Why should the nephelauxetic ratios obey β₃₅² = β₃₃β₅₅?

I am modelling Mn²⁺ (3d⁵) on the tetrahedral Zn site of zinc-blende ZnS, ZnSe and ZnTe. Instead of one reduction factor for the Racah parameters I am told to use three, β₅₅ = Nₜ⁴, β₃₅ = Nₜ²Nₑ² and β₃₃ = Nₑ⁴, where the N are the metal coefficients of the molecular orbitals, and then to multiply all three by an effective-charge factor. Why the fourth power? Can this be derived in two independent ways, what does each assume, and where do the three ratios enter the d⁵ levels?

Answer

A repulsion integral contains two electrons, hence four orbitals, and each orbital brings one metal coefficient. This follows either from expanding the integrals or from locating the poles of a two-electron resolvent.

Conventions

In the point group Td the real 3d orbitals dᵢ split into a t₂ set (yz, zx, xy) and an e set (z², x²−y²). The index 5 stands for t₂ (Γ₅) and the index 3 for e (Γ₃). For real orbitals φ, in atomic units,

(ij|kl) = ∫∫ φᵢ(1)φⱼ(1) (1/r₁₂) φₖ(2)φₗ(2) dτ₁dτ₂.

A nephelauxetic ratio is such an integral over the antibonding orbitals of the complex, divided by the corresponding nonzero free-ion integral (ij|kl)₀. It is called β₅₅ for four t₂ orbitals, β₃₅ for two of each kind and β₃₃ for four e orbitals.

Both routes share three premises.

(a) The site has Td symmetry, and spin–orbit coupling is left out.

(b) The closed shells are frozen, and their mean field is part of the one-electron Hamiltonian h.

(c) All five d orbitals of the complex have one radial function, a rescaled copy of the free-ion function R₀:

R(r) = κ^(3/2) R₀(κr).   (1)

The prefactor preserves the norm. For a hydrogen-like function, κ is the effective nuclear charge in the complex divided by that in the free ion. This is the effective-charge factor, and κ < 1 means an expanded shell.

Derivation 1: expanding the integrals

Let χᵢ be a normalised ligand combination that transforms like dᵢ, with overlap Sᵢ = ⟨dᵢ|χᵢ⟩. The normalised antibonding orbital is

ψᵢ = Nᵢ(dᵢ − λᵢχᵢ),   Nᵢ = (1 − 2λᵢSᵢ + λᵢ²)^(−1/2).   (2)

The partners of one irreducible representation must transform into each other, so they share λ, S and N. There are therefore two metal coefficients, Nₜ and Nₑ. This is the symmetry restriction.

The charge distribution of electron 1 is

ψᵢψⱼ = NᵢNⱼ(dᵢdⱼ − λⱼdᵢχⱼ − λᵢχᵢdⱼ + λᵢλⱼχᵢχⱼ),

and that of electron 2 has the same form. The integral thus has 16 terms, of which 15 contain at least one ligand function. The one-centre approximation sets these 15 to zero and leaves

(ij|kl) = NᵢNⱼNₖNₗ (dᵢdⱼ|dₖdₗ).   (3)

To evaluate the remaining integral, write dᵢ = R(r)Yᵢ with real spherical harmonics Yᵢ, and expand 1/r₁₂ in Legendre polynomials Pₚ of the angle γ between the two position vectors. A product of two d harmonics contains the orders p = 0, 2, 4, so

(dᵢdⱼ|dₖdₗ) = Σₚ wₚ F⁽ᵖ⁾,   (4)

wₚ = ∫∫ Yᵢ(1)Yⱼ(1) Pₚ(cos γ) Yₖ(2)Yₗ(2) dΩ₁dΩ₂,

F⁽ᵖ⁾ = ∫∫ R(r₁)² R(r₂)² [min(r₁,r₂)ᵖ / max(r₁,r₂)ᵖ⁺¹] r₁²r₂² dr₁dr₂.

The weights wₚ do not depend on R. In F⁽ᵖ⁾, insert (1) and take κr₁ and κr₂ as variables. The normalisation factors cancel against the volume elements, and the square bracket yields one factor κ for every p. Hence F⁽ᵖ⁾ = κF₀⁽ᵖ⁾. The free-ion Racah parameters are defined by

F₀⁽⁰⁾ = A + 7C/5,   F₀⁽²⁾ = 7(7B + C),   F₀⁽⁴⁾ = 63C/5.

These relations are linear, so A, B and C acquire the same factor, and (3) becomes

(ij|kl) = κ NᵢNⱼNₖNₗ (ij|kl)₀.   (5)

Counting the e orbitals among the four gives

β₅₅ = κNₜ⁴,   β₃₅ = κNₜ²Nₑ²,   β₃₃ = κNₑ⁴,   (6)

and therefore

β₃₅² = κ²Nₜ⁴Nₑ⁴ = β₃₃β₅₅.   (7)

Two classes remain. Integrals with three e orbitals vanish: the three twofold rotations leave both e orbitals unchanged, while each t₂ orbital changes sign under two of them. Integrals with one e orbital, which couple the configurations t₂² and t₂e, scale by κNₜ³Nₑ = √(β₅₅β₃₅), so they need no new parameter.

Derivation 2: poles of the resolvent

Take a basis of the five d orbitals, with energies εᵢ, and any number of orthonormal host states |s⟩ orthogonal to them. Choose the host states to diagonalise h within the host space, with energies ηₛ.

By Schur's lemma the d block of the resolvent (ω − h)⁻¹ is diagonal, with one value for t₂ and one for e. To find it, solve (ω − h)f = dᵢ. The host components give ⟨s|f⟩ = ⟨s|h|dᵢ⟩⟨dᵢ|f⟩/(ω − ηₛ). Putting these into the d component gives

gᵢ(ω) = ⟨dᵢ|(ω − h)⁻¹|dᵢ⟩ = 1/[ω − εᵢ − σᵢ(ω)],

σᵢ(ω) = Σₛ |⟨s|h|dᵢ⟩|²/(ω − ηₛ).

Let the antibonding level Eᵢ be an isolated pole of gᵢ. Its residue is

Zᵢ = 1/[1 − σᵢ′(Eᵢ)].   (8)

The derivative σᵢ′ is minus a sum of squares, so 0 < Zᵢ ≤ 1. With all its poles Eᵢₘ and residues Zᵢₘ, the function reads gᵢ(ω) = Σₘ Zᵢₘ/(ω − Eᵢₘ).

Now take two electrons with H = h₁ + h₂ + V. Let Q project onto the states with both electrons in the d shell, and define the model by V = Q(1/r₁₂)Q. The Schrödinger equation is Ψ = (E − h₁ − h₂)⁻¹VΨ. Since VΨ = VQΨ, it closes on the part Φ = QΨ:

Φ = Π(E)VΦ,   Π(E) = Q(E − h₁ − h₂)⁻¹Q.   (9)

The operators h₁ and h₂ commute, so their energies add and their spectral weights multiply. Π is therefore diagonal in the products dᵢ(1)dₖ(2), with elements

Πᵢₖ(E) = Σₘ Σₙ ZᵢₘZₖₙ/(E − Eᵢₘ − Eₖₙ).

Separate the term with both electrons in antibonding levels:

Π = W(E − E⁰)⁻¹ + Πᵣ.

Here W and E⁰ are diagonal matrices with elements ZᵢZₖ and Eᵢ + Eₖ, and Πᵣ is the rest. Define a new vector Θ by (1 − ΠᵣV)Φ = √W Θ. Equation (9) becomes

√W Θ = W(E − E⁰)⁻¹ V(1 − ΠᵣV)⁻¹ √W Θ,

and multiplication by (E − E⁰)/√W turns it into

[E⁰ + √W V(1 − ΠᵣV)⁻¹ √W] Θ = EΘ.   (10)

Suppose that no other pair energy coincides with an antibonding one, so that Πᵣ is finite there. Suppose also that V is weak enough for all eigenvalues of ΠᵣV to be much smaller than 1 in magnitude. Then V(1 − ΠᵣV)⁻¹ = V + VΠᵣV + …, and to first order in V the two electrons interact through √W V √W. Between the pairs (i, k) and (j, l) this operator has the element

√(ZᵢZⱼZₖZₗ) (dᵢdⱼ|dₖdₗ).

At this order the interaction of five electrons is the sum of these pair terms.

Premise (c) is a unitary dilation U, with (Uφ)(r) = κ^(3/2)φ(κr) for each electron. The Coulomb potential is homogeneous of degree −1, so U†(1/r₁₂)U = κ/r₁₂, and the whole matrix V is κ times the free-ion matrix. The blocks t₂², t₂e and e² of the interaction are thus multiplied by

β₅₅ = κZₜ²,   β₃₅ = κZₜZₑ,   β₃₃ = κZₑ².   (11)

These again satisfy β₃₅² = β₃₃β₅₅, here because the residue of a pair is the product of two one-electron residues.

What each route assumes

Route 1 assumes fixed orbitals of the form (2) and builds the open-shell states from those five orbitals. It does not require χ to be orthogonal to d. Its approximation is made on the integrals, by deleting every term that contains a ligand function.

Route 2 assumes no form for the orbitals, but it needs host states orthogonal to the d shell, isolated antibonding poles and a small ΠᵣV. Its approximations are made on the Hamiltonian, by confining the repulsion to the d shell, and on the dynamics, by dropping VΠᵣV and higher terms. Those terms describe virtual excitations out of the antibonding orbitals, which route 1 excludes from the start.

The spectral decomposition of h shows that the residue is Zᵢ = |⟨dᵢ|ψᵢ⟩|². For the orbital (2) this is

Z = N²(1 − λS)² = 1 − N²λ²(1 − S²).   (12)

At S = 0, Z = N², and (6) and (11) are the same formulas. At S ≠ 0 the two routes are different approximations, because orthogonalising χ to d moves part of the ligand function into the metal term before anything is deleted. In particular N² exceeds 1 for 0 < λ < 2S, whereas Z cannot. The product rule holds in either version.

Both routes need the common radial function. To see this, take R₀ ∝ r²exp(−ζr) with separate scales κₑ and κₜ, and put κₘ = (κₑ + κₜ)/2 and q = √(κₑκₜ)/κₘ. The product of the two radial functions is q⁷ times the square of the normalised function of scale κₘ. An e–t₂ exchange integral (ij|ij) contains this product twice, so its ratio is β₃₅ = q¹⁴κₘNₜ²Nₑ². With β₃₃ = κₑNₑ⁴ and β₅₅ = κₜNₜ⁴,

β₃₅²/(β₃₃β₅₅) = q²⁶.

For an assumed κₜ/κₑ = 0.9 this is 0.965 instead of 1.

Finally, the ratios (6) depend on the two products √κ·Nₑ² and √κ·Nₜ². They fix

ρ = Nₑ²/Nₜ² = β₃₃/β₃₅ = β₃₅/β₅₅,

but they cannot distinguish a change of κ from a common rescaling of both N.

Where the ratios enter for Mn²⁺

The sextet ⁶A₁ of t₂³e² has each orbital singly occupied. Equations (4) and (5) give the exchange integrals Kᵢⱼ = (ij|ij):

any two t₂ orbitals: β₅₅(3B + C)
z² with x²−y²: β₃₃(4B + C)
z² with yz or zx: β₃₅(B + C)
z² with xy: β₃₅(4B + C)
x²−y² with yz or zx: β₃₅(3B + C)
x²−y² with xy: β₃₅C

By Dirac's exchange identity, the energy within the singly occupied states is a constant minus the sum over pairs of Kᵢⱼ times the operator that interchanges spins i and j. The constant contains A and the orbital energies. On the five states with one spin reversed, the energy above the sextet is then a matrix with off-diagonal elements −Kᵢⱼ and diagonal elements Σⱼ Kᵢⱼ (j ≠ i).

Order the orbitals as yz, zx, xy, z², x²−y². The eigenvector (2, 2, 2, −3, −3) is the ⁴A₁ state, with

E(⁴A₁) = β₃₅(10B + 5C).   (13)

The vectors (1, 1, −2, 0, 0)/√6 and (0, 0, 0, 1, −1)/√2 are matching components of the two ⁴E terms, t₂³(²E)e²(³A₂) and t₂³(⁴A₂)e²(¹E). They span the block

M₁₁ = β₅₅(9B + 3C) + β₃₅(4B + 2C),
M₂₂ = β₃₃(8B + 2C) + β₃₅(6B + 3C),
M₁₂ = 2√3 β₃₅B,

whose eigenvalues are

E(⁴E) = (M₁₁ + M₂₂)/2 ± √[(M₁₁ − M₂₂)²/4 + M₁₂²].   (14)

The quartets of d⁵ (⁴P, ⁴D, ⁴F, ⁴G) contain A₁ once and E twice, so no further d⁵ state mixes in.

At ρ = 1 the roots are β₃₅(10B + 5C) and β₃₅(17B + 5C), and the lower ⁴E coincides with ⁴A₁. Inserting β₃₃ = ρβ₃₅ and β₅₅ = β₃₅/ρ and expanding to first order in ρ − 1 gives

E(lower ⁴E) − E(⁴A₁) = −(6/7)(2B + C)β₃₅(ρ − 1).

Thus ⁴A₁ measures β₃₅, and to first order in ρ − 1 its separation from the lower ⁴E is proportional to ρ − 1 = (Nₑ² − Nₜ²)/Nₜ².

For a numerical model, couple each d orbital with strength v to one orthogonal ligand level lying Δ below it. Then σ(ω) = v²/(ω − ε + Δ), the antibonding pole lies at ε + [√(Δ² + 4v²) − Δ]/2, and (8) gives

Z = N² = ½[1 + Δ/√(Δ² + 4v²)].

Assume B = 0.11 eV, C = 0.44 eV, κ = 0.95, vₑ = 0.7 eV, vₜ = 1.2 eV and the three values of Δ below. The results belong to these model hosts and are not values for ZnS, ZnSe or ZnTe. Energies are in eV, with the levels measured from ⁶A₁.

Δ | β₃₃ | β₃₅ | β₅₅ | lower ⁴E | ⁴A₁ | upper ⁴E
5 | 0.915 | 0.886 | 0.859 | 2.906 | 2.925 | 3.614
4 | 0.897 | 0.858 | 0.819 | 2.801 | 2.830 | 3.501
3 | 0.863 | 0.806 | 0.753 | 2.615 | 2.661 | 3.304

As the ligand level approaches the d level, all three ratios fall. Because vₜ > vₑ, each row has β₅₅ < β₃₅ < β₃₃, with β₃₅ the geometric mean of the other two, and the lower ⁴E lies below ⁴A₁.

The depth Δ of the ligand level is varied continuously in the plot, which shows the three ratios at fixed κ = 0.95, vₑ = 0.7 eV and vₜ = 1.2 eV. On the logarithmic axis β₃₅ lies exactly midway between β₃₃ and β₅₅ at every Δ, which is the product rule β₃₅² = β₃₃β₅₅. As Δ grows, Nₑ and Nₜ tend to 1 and the three curves draw together toward the effective-charge factor κ.

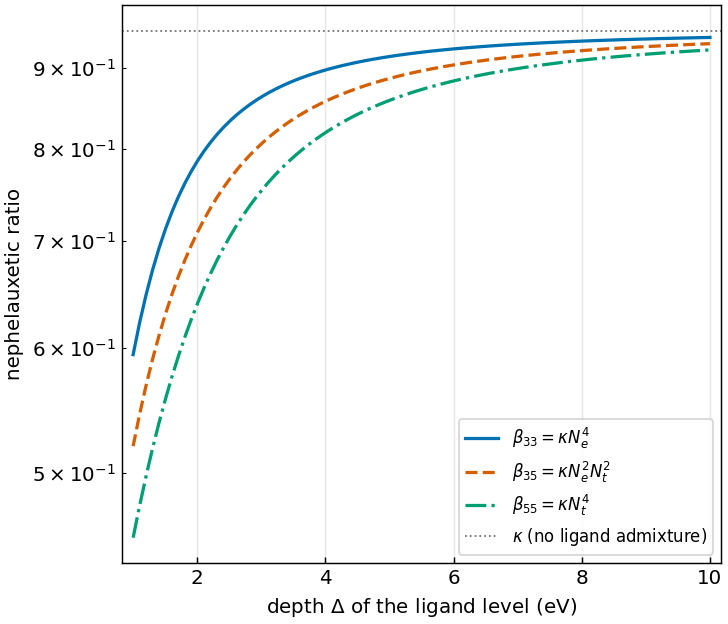

